# How high may the drain voltage be before a MOSFET load can run away thermally?

I am building an electronic load from silicon power MOSFETs. Two identical devices work in saturation, side by side. The supply under test holds their drain-source voltage $V_{ds}$. Both gates share one voltage, and a control loop moves that voltage so that the total current stays at the value I set. Each device has its own heat path to a cold plate held at 300 K.

The supplies I want to test deliver 24 V, 36 V and 60 V. For which of them can I be sure that no current setting leads to thermal runaway? And does the current loop protect the pair?

---

## Answer

Let $R_t$ be the thermal resistance from one junction to the cold plate, $T$ the junction temperature, and $I_z$ the current at which the drain current stops depending on temperature. The condition you need is

$$\frac{V_{ds}R_t\,m\,I_z}{4T}<1 ,$$

where $m$ is the exponent with which the gain factor falls with temperature. The six problems below derive it, extend it from one temperature to a range, show what the current loop does, and put in numbers.

**Model and conventions.** $V$ is the gate-source voltage, $V_t$ the threshold voltage, $u=V-V_t$ the overdrive, and $T$ is absolute. Each device follows

$$I=\tfrac12 K(T)\,u^2\quad(0\le u\le V_{ds}),\qquad I=0\quad(u<0),$$

with

$$K\propto T^{-m},\qquad \frac{dV_t}{dT}=-f,\qquad m>0,\; f>0 .$$

The drain current does not depend on $V_{ds}$ in saturation, and it follows $V$ and $T$ without delay.

### Problem 1: Where does the temperature slope vanish?

Find $\partial I/\partial T$ at fixed gate voltage, and the overdrive and current at which it is zero while current flows.

**Solution.** Two quantities change with temperature. The power law gives $dK/dT=-mK/T$. At fixed $V$ the overdrive changes by $\partial u/\partial T=-dV_t/dT=+f$. The product rule then gives

$$\frac{\partial I}{\partial T}=-\frac{mK}{2T}u^2+Kuf=Ku\left(f-\frac{m u}{2T}\right).$$

The first term is the loss of gain, the second the falling threshold. For $u>0$ they cancel at

$$u_z=\frac{2fT}{m},\qquad I_z=\tfrac12Ku_z^2=\frac{2Kf^2T^2}{m^2}.$$

Below $u_z$ the bracket is positive: a warmer device draws more current. Above $u_z$ it draws less. Both $u_z$ and $I_z$ belong to the temperature $T$ at which they are evaluated.

### Problem 2: Which current is the worst?

At a given junction temperature, find the largest value of $\partial I/\partial T$ over all gate settings.

**Solution.** Express the slope through the current. Since $Ku=\sqrt{2KI}$, the threshold term is $f\sqrt{2KI}$. The formula for $I_z$ gives $f\sqrt{2K}=m\sqrt{I_z}/T$. Hence

$$\frac{\partial I}{\partial T}=\frac{m}{T}\left(\sqrt{I I_z}-I\right).$$

At fixed $T$ the current $I_z$ is a constant, so the square can be completed in $\sqrt I$:

$$\frac{\partial I}{\partial T}=\frac mT\left[\frac{I_z}{4}-\left(\sqrt I-\tfrac12\sqrt{I_z}\right)^2\right].$$

The squared term cannot be negative, and it vanishes at $I=I_z/4$. Therefore

$$\left(\frac{\partial I}{\partial T}\right)_{\max}=\frac{mI_z}{4T}=\frac{Kf^2T}{2m}\qquad\text{at}\quad I=\frac{I_z}{4},\quad u=\frac{u_z}{2}=\frac{fT}{m}.$$

The worst setting has half the overdrive of the zero-slope point, and so a quarter of its current.

### Problem 3: When is one device stable at a fixed gate voltage?

Give the junction one heat capacity $C$ and connect it through a constant $R_t$ to a reservoir at $T_a$. Hold $V$ and $V_{ds}$. Find the condition under which a small temperature disturbance dies out, and then a condition that covers every gate setting at junction temperature $T$.

**Solution.** The heat balance is

$$C\frac{dT}{dt}=V_{ds}I(V,T)-\frac{T-T_a}{R_t}.$$

In a steady state the right side is zero. Add a small deviation $\theta$ to the steady temperature and keep first-order terms:

$$C\frac{d\theta}{dt}=\left(V_{ds}\frac{\partial I}{\partial T}-\frac1{R_t}\right)\theta
\quad\Rightarrow\quad
\theta\propto e^{\lambda t},\qquad \lambda=\frac{S-1}{R_tC},\qquad S=V_{ds}R_t\frac{\partial I}{\partial T}.$$

$S$ is the loop gain: one kelvin of warming adds the power $V_{ds}\,\partial I/\partial T$ per kelvin, and this power would raise the steady temperature by $S$ kelvin. The disturbance decays for $S<1$ and grows for $S>1$.

Problem 2 bounds $S$ for every gate setting at this $T$:

$$S\le S_{\max}=\frac{V_{ds}R_t\,m\,I_z}{4T}.$$

So $S_{\max}<1$ ensures local stability at that junction temperature, whatever the current.

The reverse needs care, because a steady state also fixes the reservoir temperature. At $I=I_z/4$ the temperature rise is $V_{ds}R_tI_z/4=TS_{\max}/m$, which requires

$$T_a=T\left(1-\frac{S_{\max}}{m}\right).$$

If $1<S_{\max}<m$ and $fT/m\le V_{ds}$, this reservoir temperature is positive, and the state is an unstable steady state. For $m>1$ and $fT/m\le V_{ds}$, with the reservoir temperature free, the bound therefore cannot be relaxed. With $T_a$ prescribed, the worst current may not be a steady one at that $T$, and the bound is a sufficient condition.

### Problem 4: Can one check cover all junction temperatures?

You know the cold-plate temperature, but the junction temperature depends on the setting. Let $f$ be constant and $K=K_a(T/T_a)^{-m}$ with $m>1$ for $T\ge T_a$. Show that a check at $T_a$ is enough.

**Solution.** Put the power law into the maximum slope of Problem 2:

$$\frac{Kf^2T}{2m}=\frac{K_af^2T_a}{2m}\left(\frac{T}{T_a}\right)^{1-m}.$$

For $m>1$ this falls as $T$ rises. Define the bound at the cold plate,

$$S_a=\frac{V_{ds}R_t\,m\,I_z(T_a)}{4T_a}.$$

Then $S\le S_a$ at every $T\ge T_a$. Where the device is off, $S=0$, and the inequality holds as well.

Now suppose $S_a<1$. Fix any gate voltage, and let $I_a$ be its current at $T=T_a$. Steady states are the zeros of

$$g(T)=T-T_a-V_{ds}R_tI(V,T),\qquad g'(T)=1-S\ge 1-S_a>0 .$$

The function increases strictly, so it has at most one zero. It starts at $g(T_a)=-V_{ds}R_tI_a\le0$. Integrating the lower bound on $g'$ gives

$$g(T)\ge(1-S_a)(T-T_a)-V_{ds}R_tI_a ,$$

which is no longer negative at

$$T_b=T_a+\frac{V_{ds}R_tI_a}{1-S_a}.$$

So there is one steady state, and it lies between $T_a$ and $T_b$. The heat balance reads $R_tC\,dT/dt=-g(T)$: a junction colder than the steady state warms up, and a hotter one cools down. The device returns from large disturbances too, as long as the premises, including $u\le V_{ds}$, hold over the temperatures it passes through.

### Problem 5: Does the current loop protect the pair?

Two identical devices, each with its own $C$ and $R_t$ to the reservoir, share $V$ and $V_{ds}$. An ideal loop adjusts $V$ at once so that $I_1+I_2$ stays fixed. Examine the steady state in which both carry the same current.

**Solution.** Write $a=\partial I/\partial T$ and $g_m=\partial I/\partial V=Ku>0$, equal for both devices. Small temperature deviations $\theta_1,\theta_2$ and a gate correction $v$ change the currents by

$$\delta I_j=a\theta_j+g_mv .$$

The loop enforces $\delta I_1+\delta I_2=0$, so $g_mv=-a(\theta_1+\theta_2)/2$ and

$$\delta I_1=\tfrac a2(\theta_1-\theta_2)=-\delta I_2 .$$

Put these into the two heat balances, then add and subtract them:

$$C\frac{d(\theta_1+\theta_2)}{dt}=-\frac{\theta_1+\theta_2}{R_t},\qquad
C\frac{d(\theta_1-\theta_2)}{dt}=\left(V_{ds}a-\frac1{R_t}\right)(\theta_1-\theta_2).$$

The loop removes the feedback from the common temperature, which now decays at the rate $1/(R_tC)$. The temperature difference keeps the growth rate $(S-1)/(R_tC)$ of a single device at fixed gate voltage. If $S>1$, the warmer device takes current from the cooler one while the total stays at its set value.

So the loop does not replace the thermal condition. Conversely, if $S_a<1$ under the premises of Problem 4, the equal state is stable. Unequal steady states are then excluded as well: both devices see the same gate voltage, and for that voltage Problem 4 allows one temperature.

### Problem 6: Which supplies are safe for your load?

Apply the result to the pair, with the cold plate at $T_a=$ 300 K. Then test the state in which both junctions sit at 400 K.

**Solution.** The device parameters are those of a model MOSFET. Assumed are $m=$ 1.5, $f=$ 5 mV/K and $K_a=$ 20 A/V² at the cold-plate temperature.

*Thermal resistance.* Let the heat enter at the top face of the die and cross it uniformly. The assumed die is 0.2 mm thick with an area of 40 mm². With the compiled thermal conductivity of silicon, 130 W/(m K) (Ioffe Institute), taken as constant, the die contributes 0.0385 K/W. The rest of the path, from die to cold plate, has an assumed resistance of 0.6 K/W. Together,

$$R_t=\frac{d}{\kappa A}+R_{\text{rest}}=0.638\ \text{K/W}.$$

*Zero-slope point and worst slope at $T_a$.*

$$u_z=\frac{2fT_a}{m}=2\ \text{V},\qquad I_z=\tfrac12K_au_z^2=40\ \text{A},\qquad \frac{mI_z}{4T_a}=0.0500\ \text{A/K}.$$

The worst slope occurs at $I_z/4=$ 10 A per device.

*Voltage limit.* Setting $S_a=1$ gives

$$V_{\lim}=\frac{4T_a}{R_t\,m\,I_z}=31.3\ \text{V}.$$

Since $m>1$, Problem 4 applies: below this voltage every current setting that meets the premises is stable. Of your three supplies, the one at 24 V qualifies.

*A specific state.* If both junctions are steady at $T=$ 400 K, each carries $I=(T-T_a)/(V_{ds}R_t)$. Inserting this into the slope from Problem 2 gives the loop gain

$$S=\frac{m(T-T_a)}{T}\left(\sqrt{\frac{I_z(T)}{I}}-1\right),\qquad I_z(T)=I_z(T_a)\left(\frac{T}{T_a}\right)^{2-m}=46.2\ \text{A}.$$

| $V_{ds}$ in V | bound $S_a$ | $I$ per device in A | $S$ in this state | this state is |
|---|---|---|---|---|
| 24 | 0.766 | 6.53 | 0.623 | stable, as guaranteed |
| 36 | 1.15 | 4.35 | 0.847 | stable, without the guarantee |
| 60 | 1.92 | 2.61 | 1.20 | unstable |

The heat per device is the same in all three rows, 157 W. The higher voltage reaches it with less current. A smaller $I$ makes $\sqrt{I_z/I}$ larger, and with it the loop gain. A power limit alone therefore does not decide stability.

At 24 V the gate setting of the first row has its one steady state at 400 K, as far as the premises hold. At 36 V the bound exceeds 1, so this row clears one state and leaves the other settings to be checked one by one. At 60 V the loop may hold the total at 5.22 A, but equal sharing is unstable: by Problem 5, any small temperature difference between the two junctions grows.

Do the three verdicts change if the current setting brings both junctions to another steady temperature? The plot shows the loop gain $S$ of these equal-current steady states for the three supplies, with the cold plate at 300 K, $R_t=$ 0.638 K/W and the device parameters above. Over the plotted range the curve for 36 V stays below $S=1$ like the one for 24 V, although its bound $S_a$ exceeds 1, while the curve for 60 V crosses the limit before 400 K and remains above it.

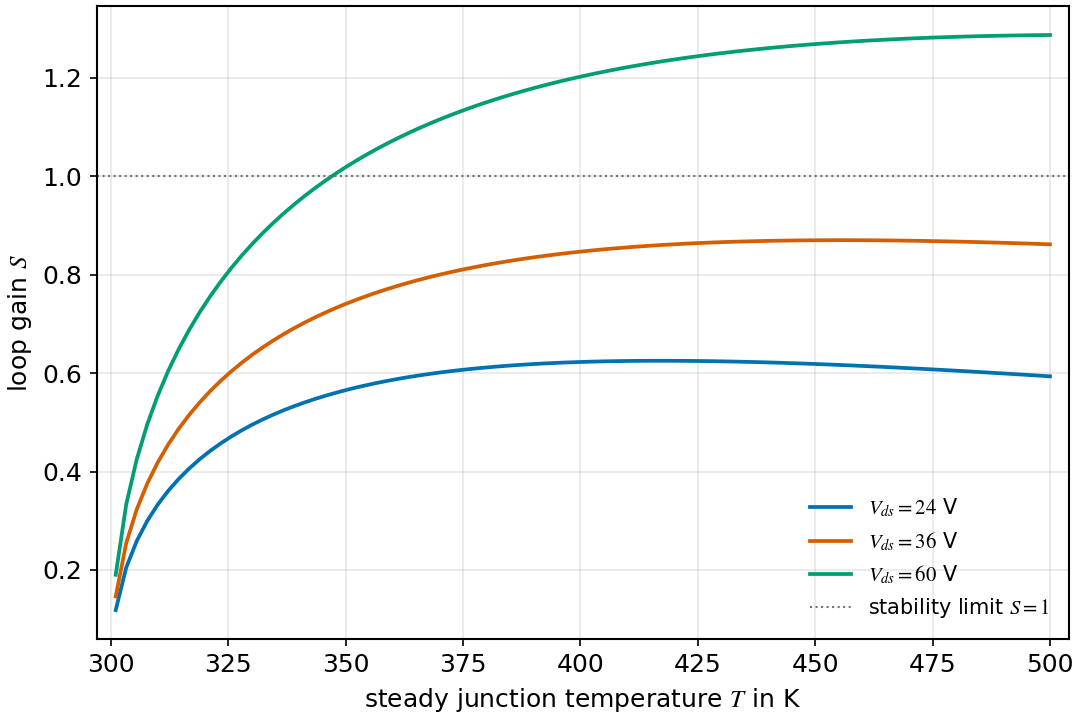

**For your load:** in this model, keep $V_{ds}$ below 31.3 V and every current setting within the premises is thermally stable, for one device at fixed gate voltage and for the regulated pair. For your own parts, insert their $m$, $f$, $K_a$ and $R_t$ into

$$V_{ds}<\frac{4T_a}{R_t\,m\,I_z(T_a)}=\frac{2m}{R_tK_af^2T_a}\qquad(m>1).$$